# Supply curve of a reactive TiN coater: nitrogen flow against pressure

**Aim.** Find the nitrogen flow $Q$ that holds a chosen nitrogen partial pressure $p$ in steady state, and find when one flow admits several pressures.

## 1. Premises and conventions

- The N₂ gas is uniform and Maxwellian at temperature $T$; its molecular mass is $m$. $Q$ counts N₂ molecules per time.
- The pump removes gas volume at a rate $S$ that does not depend on $p$.
- The target has area $A_t$, the collector (substrates and walls) area $A_c$. Fractions $\theta_t$ and $\theta_c$ of their surfaces are TiN; the rest is Ti. Both surfaces have $N_s$ metal sites per area.
- An N₂ molecule sticks with probability $\alpha$ on Ti and with probability 0 on TiN. Both its atoms react, so one molecule converts two Ti sites.
- Ions reach the target with uniform number flux $j$. Each ejects $Y_m$ Ti atoms from Ti, or $Y_c$ TiN units from TiN. Removing a TiN unit exposes a Ti site. Ions implant no nitrogen.
- All sputtered matter lands uniformly on the collector and stays there. Each arriving unit covers one site, chosen at random.

## 2. Impingement flux

With number density $p/(k_BT)$, the flux onto a wall is the one-sided mean of the normal velocity $w$:

$$F=\frac{p}{k_BT}\int_0^\infty w\sqrt{\frac{m}{2\pi k_BT}}\;e^{-mw^2/(2k_BT)}\,dw=\frac{p}{\sqrt{2\pi mk_BT}} .$$

## 3. Target balance

Reaction creates TiN on the Ti fraction; sputtering removes it from the TiN fraction:

$$N_s\frac{d\theta_t}{dt}=2\alpha F(1-\theta_t)-jY_c\theta_t .$$

Sputtering Ti exposes Ti again and leaves $\theta_t$ unchanged. In steady state

$$\theta_t=\frac{2\alpha F}{2\alpha F+jY_c}.$$

## 4. Collector balance

The collector receives $jA_tY_c\theta_t$ TiN units and $jA_tY_m(1-\theta_t)$ Ti atoms per time. Three processes change $\theta_c$:

- gas reacts with Ti sites: gain $2\alpha FA_c(1-\theta_c)$;
- TiN lands on Ti sites: gain $jA_tY_c\theta_t(1-\theta_c)$;
- Ti lands on TiN sites: loss $jA_tY_m(1-\theta_t)\theta_c$.

Like landing on like changes nothing. Setting gain equal to loss,

$$\left[2\alpha FA_c+jA_tY_c\theta_t\right](1-\theta_c)=jA_tY_m(1-\theta_t)\,\theta_c ,$$

and solving for $\theta_c$,

$$\theta_c=\frac{2\alpha FA_c+jA_tY_c\theta_t}{2\alpha FA_c+jA_t\left[Y_c\theta_t+Y_m(1-\theta_t)\right]} .$$

## 5. Gas balance

The pump removes $Sp/(k_BT)$ molecules per time. The factor $1/(k_BT)$ turns the throughput $Sp$ into a molecule rate. The Ti fractions of both surfaces take up the rest:

$$\boxed{Q(p)=\frac{Sp}{k_BT}+\alpha F\left[A_t(1-\theta_t)+A_c(1-\theta_c)\right]}$$

Here $p$ gives $F$, $F$ gives $\theta_t$, and both give $\theta_c$. So $Q$ is an explicit, single-valued function of $p$.

**Check by counting nitrogen.** The collector gains nitrogen atoms at the rate

$$\dot N=jA_tY_c\theta_t+2\alpha FA_c(1-\theta_c).$$

Write the collector balance as $2\alpha FA_c(1-\theta_c)=jA_tY_m(1-\theta_t)\theta_c-jA_tY_c\theta_t(1-\theta_c)$ and insert it:

$$\dot N=\theta_c\,jA_t\left[Y_c\theta_t+Y_m(1-\theta_t)\right].$$

The factor after $\theta_c$ is the arrival rate of Ti, bound or free. Hence the film grows with the atomic ratio N/Ti $=\theta_c$. By the target balance, $jA_tY_c\theta_t=2\alpha FA_t(1-\theta_t)$, so $\dot N$ is also twice the molecular uptake in the box. No nitrogen is lost or counted twice.

## 6. Reduced form

Define

$$x=\frac{2\alpha F}{jY_c},\qquad a=\frac{A_c}{A_t},\qquad r=\frac{Y_m}{Y_c}.$$

Then $\theta_t=x/(1+x)$. Divide the numerator and denominator of $\theta_c$ by $jA_tY_c$ and multiply both by $1+x$:

$$1-\theta_c=\frac{r}{D},\qquad D=ax^2+(a+1)x+r .$$

Since $\alpha FA_t=\tfrac12 jY_cA_t\,x$, the gas balance becomes

$$Q=\frac{jY_cA_t}{2}\left[\sigma x+g(x)\right],\qquad g(x)=\frac{x}{1+x}+\frac{arx}{D},$$

$$\sigma=\frac{S}{\alpha A_t}\sqrt{\frac{2\pi m}{k_BT}},\qquad p=p_x\,x,\qquad p_x=\frac{jY_c}{2\alpha}\sqrt{2\pi mk_BT}.$$

The term $\sigma x$ is the pumped gas; $g$ is the uptake. Its limits are $g\to(1+a)x$ for $x\to0$ and $g\to1$ for $x\to\infty$. In the second limit the uptake equals the nitrogen that sputtering removes from a fully nitrided target.

## 7. When one flow has several pressures

Because $D-xD'=r-ax^2$,

$$g'(x)=\frac{1}{(1+x)^2}+\frac{ar\,(r-ax^2)}{D^2}.$$

The second term is negative for $x>\sqrt{r/a}$: there the loss of Ti area on the collector outweighs the rise in flux. Let $\sigma_c$ be the supremum of $-g'(x)$ over $x>0$.

- **$\sigma>\sigma_c$:** the slope $\sigma+g'$ is positive everywhere, so each flow $Q>0$ fixes one pressure.
- **$0<\sigma<\sigma_c$:** the slope is negative at some $x_*$. Just left of $x_*$ the curve lies above its value at $x_*$; just right, below. It starts from 0 and tends to infinity. By continuity it takes the value at $x_*$ at least once on each side as well, so this flow has at least three pressures.

The critical pumping speed is therefore

$$S_c=\sigma_c\,\alpha A_t\sqrt{\frac{k_BT}{2\pi m}} .$$

**Stability at fixed flow.** Suppose the coverages follow $p$ without lag, in a chamber of volume $V$. For a small deviation $\delta p$ from a steady state,

$$\frac{V}{k_BT}\frac{d\,\delta p}{dt}=-\frac{dQ}{dp}\,\delta p .$$

The deviation grows where $dQ/dp<0$ and decays where $dQ/dp>0$.

## 8. Numerical illustration: a model TiN batch coater

**Inputs.** $T=$ 300 K, $m=$ 28.0 amu, $A_t=$ 0.1 m², $A_c=$ 1.0 m², $S=$ 0.5 m³/s. Singly charged ions carry a current of 20 A to the target, so $j=$ 1.25 × 10²¹ m⁻² s⁻¹. The surface parameters are assumed: $\alpha=$ 0.5, $Y_m=$ 0.5, $Y_c=$ 0.1. The results belong to this model coater.

**Scales.** $a=$ 10, $r=$ 5, $p_x=$ 4.34 mPa, $jY_cA_t/2=$ 6.24 × 10¹⁸ s⁻¹ and $\sigma=$ 0.0840.

**Critical pumping.** For $x\le\sqrt{r/a}$, $-g'$ is negative. For $x\ge5$, $D>ax^2$ gives $-g'<r/x^2\le r/25$, which is below the maximum found between these limits. That maximum is $\sigma_c=$ 0.296, at $x=$ 1.63. Hence $S_c=$ 1.76 m³/s. The installed $S$ is smaller, so the supply curve has a falling part.

**Turning points.** Solving $\sigma+g'(x)=0$ gives

- a local maximum $Q=$ 1.57 × 10¹⁹ s⁻¹ at $p=$ 4.17 mPa;
- a local minimum $Q=$ 1.28 × 10¹⁹ s⁻¹ at $p=$ 24.3 mPa.

**One flow, three states.** Set $Q=$ 1.43 × 10¹⁹ s⁻¹, between these two values. Solving $Q(p)=Q$ on the three sections of the curve gives the table. Its last column is the Ti arrival rate per collector area, $j(A_t/A_c)[Y_c\theta_t+Y_m(1-\theta_t)]$.

| State | $p$ (mPa) | $\theta_t$ | N/Ti $=\theta_c$ | Ti arrival (m⁻² s⁻¹) |
|---|---|---|---|---|
| low | 2.15 | 0.331 | 0.612 | 4.59 × 10¹⁹ |
| middle | 9.52 | 0.687 | 0.935 | 2.81 × 10¹⁹ |
| high | 50.7 | 0.921 | 0.997 | 1.64 × 10¹⁹ |

The slope $dQ/dp$ is positive in the low and high states and negative in the middle one. With coverages that follow $p$ without lag, a fixed flow therefore leaves the middle state unstable. Holding $p$ at the middle value, with $Q$ adjusted to do so, selects that state, because $p$ fixes both coverages.

How can one flow hold three pressures? The plot splits the supply $Q(p)$ of the model coater, at $S=$ 0.5 m³/s, into pumped gas and uptake by Ti; the horizontal line marks the chosen flow $Q=$ 1.43 × 10¹⁹ s⁻¹. Between the turning points the uptake falls faster than the pumped gas rises, so the supply curve falls there and meets the line three times in all.

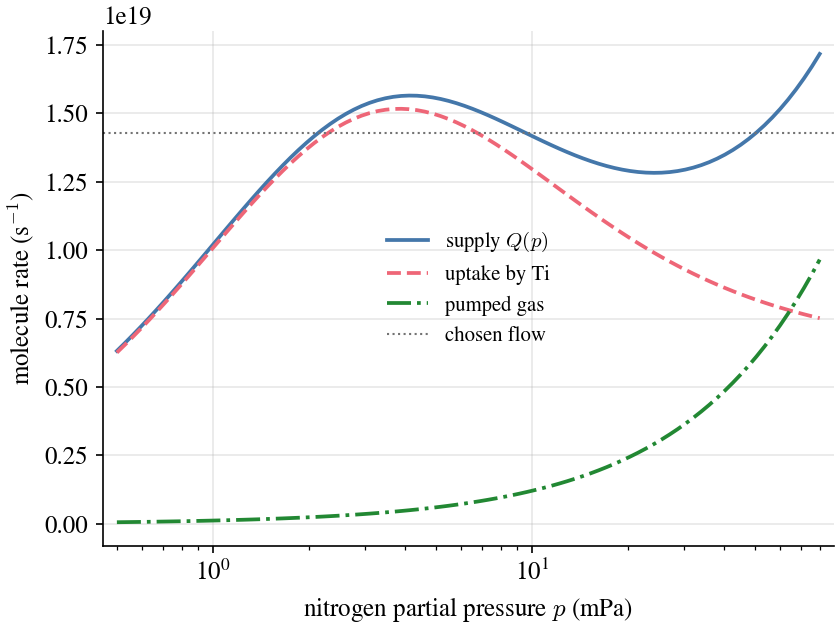

